\section*{A warm look at a cold formula: temperature and the bistable Holstein level}

A level that pulls on the lattice can have two self-consistent charge states. At zero temperature the condition for this at zero bias is $g\hbar\omega>\pi\Gamma/4$. This guide drops the assumption of cold electrodes, derives the first correction to the threshold, and evaluates it for a model defect in a memory oxide. At each stop, cover the lines below and write down your prediction first.

\subsection*{1. The model and its conventions}

A single spinless defect level sits in an oxide film between two metal electrodes, $a=L,R$. The level and its vibration have the Hamiltonian
\begin{equation}
H=\varepsilon\,d^\dagger d+M(b+b^\dagger)d^\dagger d+\hbar\omega\,b^\dagger b ,
\qquad g=\left(\frac{M}{\hbar\omega}\right)^2 .
\label{ham}
\end{equation}
The constant zero-point energy is omitted. The electrodes broaden the level by energy-independent widths $\Gamma_a$, with $\Gamma=\Gamma_L+\Gamma_R$ the full width at half maximum. Their chemical potentials are $\mu_L=eV/2$ and $\mu_R=-eV/2$, with $e>0$.

Now take the adiabatic limit: $\omega\to0$ at a fixed polaron energy $E_p=g\hbar\omega=M^2/(\hbar\omega)$. The vibration becomes a slow classical coordinate. We measure it by the level shift $\lambda=M(b+b^\dagger)$. At rest $b=\lambda/(2M)$, so the elastic energy is $\hbar\omega b^2=\lambda^2/(4E_p)$. The electrons reach their stationary state at each clamped $\lambda$, and the mean force along $\lambda$ is
\begin{equation}
F=-\frac{\lambda}{2E_p}-n(\varepsilon+\lambda),
\label{force}
\end{equation}
where $n(y)$ is the occupation of a level at energy $y$.

A self-consistent state is a zero of $F$, which gives $\lambda=-2E_pn$. It is called locally stable if $F$ falls through zero as $\lambda$ increases. Bistable means that $F$ has two such zeros. These definitions concern the mean force at clamped $\lambda$; thermal motion of $\lambda$ around a zero is not averaged over.

\textbf{Stop and predict.} Which value of $\varepsilon$ makes the half-filled state self-consistent with the level at $y=0$, midway between the two chemical potentials?

Half filling gives $\lambda=-E_p$, so $y=\varepsilon+\lambda=0$ requires $\varepsilon=E_p$. We use this symmetric point, with $\Gamma_L=\Gamma_R$, from here on. In terms of $y$, Eq.~(\ref{force}) reads
\begin{equation}
F(y)=\frac12-n(y)-\frac{y}{2E_p}.
\label{forcey}
\end{equation}

\subsection*{2. Where zero temperature enters}

The retarded Green function at clamped $\lambda$ is $G^r(E)=1/(E-y+i\Gamma/2)$. The lesser function is $G^<=i\sum_a\Gamma_af_a|G^r|^2$, where $f_a$ is the Fermi function of electrode $a$. Integrating $-iG^</(2\pi)$ over energy gives the occupation
\begin{equation}
n(y)=\sum_a\frac{\Gamma_a}{\Gamma}\int_{-\infty}^{\infty}\!dE\,\mathcal L(E-y)f_a(E),
\qquad
\mathcal L(E)=\frac{2}{\pi\Gamma}\,\frac{1}{1+(2E/\Gamma)^2}.
\label{occ}
\end{equation}
No temperature has been chosen so far.

\textbf{Stop and predict.} What has to happen to $f_a$ before this integral turns into an arctangent?

It has to become a step. If both electrodes are at $T=0$, the integral stops at $\mu_a$, and
\begin{equation}
n(y)=\frac12-\frac1\pi\sum_a\frac{\Gamma_a}{\Gamma}
\arctan\frac{2(y-\mu_a)}{\Gamma}.
\label{cold}
\end{equation}
This is the place where the assumption enters. The Green function, the elastic energy and the force balance do not use it.

The threshold depends on one number, the response of the occupation to a downward shift of the level. Differentiate Eq.~(\ref{occ}) and integrate by parts:
\begin{equation}
\chi(y)=-\frac{dn}{dy}=\sum_a\frac{\Gamma_a}{\Gamma}
\int_{-\infty}^{\infty}\!dE\,\mathcal L(E-y)\,w_a(E),
\qquad w_a=-\frac{df_a}{dE}.
\label{chi}
\end{equation}
The slope of the force at the centre is $F'(0)=\chi(0)-1/(2E_p)$. The half-filled state therefore loses local stability when $E_p$ exceeds
\begin{equation}
E_c=\frac{1}{2\chi(0)} .
\label{ec}
\end{equation}
At $T=0$ each $w_a$ is a delta function at $\mu_a$. With $x=eV/\Gamma$ this yields
\begin{equation}
E_c^{(0)}=\frac{\pi\Gamma}{4}(1+x^2),
\label{ec0}
\end{equation}
which is $\pi\Gamma/4$ at zero bias.

\subsection*{3. When does an unstable centre mean two states?}

A threshold for the centre becomes a threshold for bistability if no outer zeros of $F$ exist before the centre gives way. At zero bias this can be shown for every temperature.

Both electrodes then share one weight $w$, which is even in $E$ and, for $T>0$, decreases with $|E|$. For $y>0$,
\begin{equation}
\chi'(y)=\int_0^\infty\!du\,\mathcal L'(u)\,[\,w(y-u)-w(y+u)\,]<0 ,
\label{uni}
\end{equation}
because $\mathcal L'(u)<0$ and $|y-u|<y+u$. At $T=0$ one has $\chi=\mathcal L$, which also decreases for $y>0$.

\textbf{Stop and predict.} What does a decreasing $\chi$ say about the number of zeros of $F$ at positive $y$?

It makes $F$ concave there, since $F''=\chi'$. The curve starts at $F(0)=0$ and tends to $-\infty$. It has one positive zero if it starts upward and none if it starts downward. By symmetry the same holds at negative $y$. When the outer zeros exist, $F$ falls through them, so both are stable. At zero bias the level is thus bistable if and only if $E_p>E_c$, with warm electrodes as well as cold ones.

\subsection*{4. The first correction}

Let the electrodes share a temperature $T$, and define $\theta=k_BT/\Gamma$. The weight $w_a$ is now a peak of unit area around $\mu_a$. With $t=(E-\mu_a)/(k_BT)$, Eq.~(\ref{chi}) at the centre becomes
\begin{equation}
\chi(0)=\frac{2}{\pi\Gamma}\,I(\theta,x),\qquad
I(\theta,x)=\int_{-\infty}^{\infty}\!\frac{dt}{4\cosh^2(t/2)}\,
\frac{1}{1+(x+2\theta t)^2}.
\label{I}
\end{equation}
The two electrodes contribute equally, because replacing $x$ by $-x$ and $t$ by $-t$ leaves the integral unchanged. The threshold follows as $E_c=\pi\Gamma/(4I)$.

\textbf{Stop and predict.} Will the first correction be linear or quadratic in temperature?

Expand the Lorentzian factor in powers of $2\theta t$. The thermal weight is even in $t$, so the linear term integrates to zero. The quadratic term needs
\begin{equation}
\int_{-\infty}^{\infty}\!dt\,\frac{t^2}{4\cosh^2(t/2)}=\frac{\pi^2}{3},
\qquad
\frac{d^2}{dx^2}\frac1{1+x^2}=\frac{6x^2-2}{(1+x^2)^3}.
\label{ingredients}
\end{equation}
Half the second derivative, times $(2\theta)^2$, times the second moment gives
\begin{equation}
I=\frac1{1+x^2}\left[1-\frac{4\pi^2}{3}\theta^2
\frac{1-3x^2}{(1+x^2)^2}\right]+O(\theta^4).
\label{Iexp}
\end{equation}
Taking the reciprocal reverses the sign of the correction:
\begin{equation}
E_c=\frac{\pi\Gamma}{4}(1+x^2)\left[1+\frac{4\pi^2}{3}
\left(\frac{k_BT}{\Gamma}\right)^2\frac{1-3x^2}{(1+x^2)^2}\right]+O(\theta^4).
\label{main}
\end{equation}

The error of Eq.~(\ref{Iexp}) can be bounded. Write
\begin{equation}
\frac1{1+x^2}=\int_0^\infty\!dk\,e^{-k}\cos kx .
\end{equation}
The fourth derivative is then at most $\int_0^\infty k^4e^{-k}dk=4!$ in magnitude. Taylor's theorem divides by the same $4!$, the cubic term vanishes by symmetry, and the fourth moment of the thermal weight is $7\pi^4/15$. The remainder in $I$ is therefore no larger than
\begin{equation}
\frac{7\pi^4}{15}(2\theta)^4 .
\label{bound}
\end{equation}

\subsection*{5. How large is it for the oxide defect?}

The model defect has an assumed width $\Gamma=400$~meV, an assumed vibrational quantum $\hbar\omega=20$~meV and an assumed coupling $g=16$. Its polaron energy is $E_p=320$~meV. In the adiabatic limit $\hbar\omega$ enters the force through this product alone. The electrodes are at $T=300$~K, so $\theta=0.0646$.

At zero bias the cold threshold is $314$~meV. The defect lies above it, so the cold formula declares the level bistable. Let $u=2y/\Gamma$. The outer states solve
\begin{equation}
u=\frac{4E_p}{\pi\Gamma}\arctan u ,
\end{equation}
with $u=\pm0.238$, and their occupations are $0.426$ and $0.574$.

\textbf{Stop and predict.} Do the two states survive at $300$~K? Decide first whether warm electrodes raise or lower the threshold.

At zero bias the thermal weight sits on the peak of the Lorentzian. Averaging over a peak lowers its height, so the response falls and the threshold rises. Equation~(\ref{main}) gives a relative rise of $5.50$\,\%, to $331$~meV. The integral in Eq.~(\ref{I}), evaluated numerically, gives a rise of $4.83$\,\%, to $329$~meV. The difference between the integral and its expansion is $0.00892$, within the bound of $0.0127$ from Eq.~(\ref{bound}).

Both warm thresholds lie above $E_p$. By the concavity argument of Section~3, the mean force then has a single zero, at half filling. For this model defect a correction of a few percent changes the number of self-consistent states from three, two of them stable, to one.

\textbf{Stop and predict.} At what temperature do the outer states merge with the centre?

Set the zero-bias form of Eq.~(\ref{main}) equal to $E_p$ and solve for temperature:
\begin{equation}
k_BT^*=\frac{\Gamma}{2\pi}\sqrt{3\left(\frac{4E_p}{\pi\Gamma}-1\right)} .
\label{tstar}
\end{equation}
The estimate is $T^*=174$~K. To check it, insert this temperature in the full integral. The merger requires $2E_p\chi(0)=1$, and the integral gives $1.0009$. The value is still above one. At $x=0$ the integrand of Eq.~(\ref{I}) decreases with $\theta$ at every $t\neq0$, so the merger predicted by the full integral lies somewhat above $T^*$. It also lies below $300$~K, where the product has dropped to $0.972$.

The threshold rises through the polaron energy as the electrodes warm, and the first correction runs increasingly above the full integral at higher temperatures. Both curves show $E_c$ at zero bias for $\Gamma=400$~meV, with horizontal lines at the cold threshold and at $E_p=320$~meV. To the left of the crossing with $E_p$ the level is bistable; to the right only the half-filled state remains.

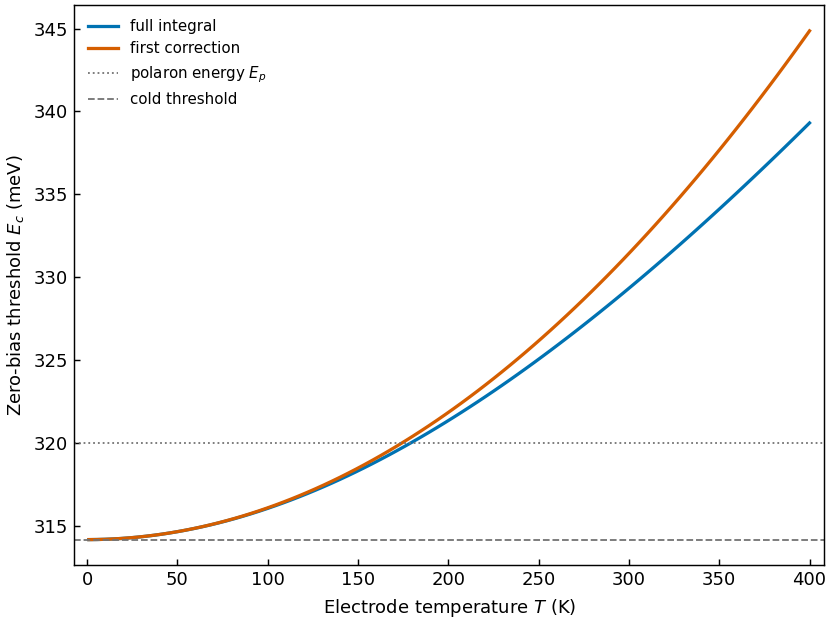

\subsection*{6. Bias can reverse the sign}

\textbf{Stop and predict.} Apply a bias so large that the chemical potentials sit far out on the flanks of the level. Does warming the electrodes still raise the threshold of the centre?

Look at the factor $1-3x^2$ in Eq.~(\ref{main}). It changes sign at $eV=\Gamma/\sqrt3$, where each chemical potential sits at an inflection point of the Lorentzian. For the model defect this bias is $0.231$~V. Beyond it the Lorentzian is convex at $\mu_a$, and a narrow thermal average exceeds the value in the middle. The response grows, and the leading correction lowers the threshold.

Take $V=0.4$~V, which makes $x=1$ for the assumed width. The thresholds of the centre are collected here, in meV:

\begin{center}
\begin{tabular}{lcc}
 & $V=0$ & $V=0.4$~V\\
\hline
cold electrodes & $314$ & $628$\\
first correction included & $331$ & $611$\\
full integral & $329$ & $614$\\
\end{tabular}
\end{center}

The last column has a different meaning from the middle one. At zero temperature and $x=1$, the force with $u=2y/\Gamma$ is
\begin{equation}
F=\frac{1}{2\pi}\left[\arctan(u-1)+\arctan(u+1)
-\frac{E_c^{(0)}}{E_p}\,u\right].
\label{biased}
\end{equation}
Choose $E_p$ slightly below $E_c^{(0)}$. The centre is stable, so $F$ is negative just to the right of it. At $u=1$ the two arctangents add up to $\arctan2=1.11$, which is larger than one. Hence $F$ is positive there if $E_p>E_c^{(0)}/\arctan2$. For large $u$ it is negative again. A stable outer state therefore exists on each side while the centre is still stable. At this bias $E_c$ marks the loss of the half-filled state, and several stable states can appear before it.

\subsection*{7. Carry the correction to the Anderson level}

Replace the vibration by a repulsion $U$ between two spin states, treated in the Hartree--Fock approximation. The level for spin $s$ then lies at $\varepsilon+Un_{-s}$, and the symmetric point is $\varepsilon=-U/2$.

\textbf{Stop and predict.} Which small deviation destabilises the non-magnetic solution, and what replaces $2E_p$ in the threshold?

A small change in one occupation alters the other by $\delta n_s=-U\chi(0)\,\delta n_{-s}$. A magnetic deviation has $\delta n_{-s}=-\delta n_s$, and one pass through the self-consistency loop multiplies it by $U\chi(0)$. Call the solution locally unstable when this factor exceeds one. Then $U$ takes the place of $2E_p$, and
\begin{equation}
U_c=2E_c=\frac{\pi[\Gamma^2+(eV)^2]}{2\Gamma}
\left[1+\frac{4\pi^2}{3}\left(\frac{k_BT}{\Gamma}\right)^2
\frac{1-3x^2}{(1+x^2)^2}\right]+O(\theta^4).
\label{uc}
\end{equation}
The relative correction is the same for both problems, because both thresholds are set by the same response $\chi(0)$. With the width and temperature of the model defect, the magnetic threshold at zero bias also rises by $5.50$\,\% to first order.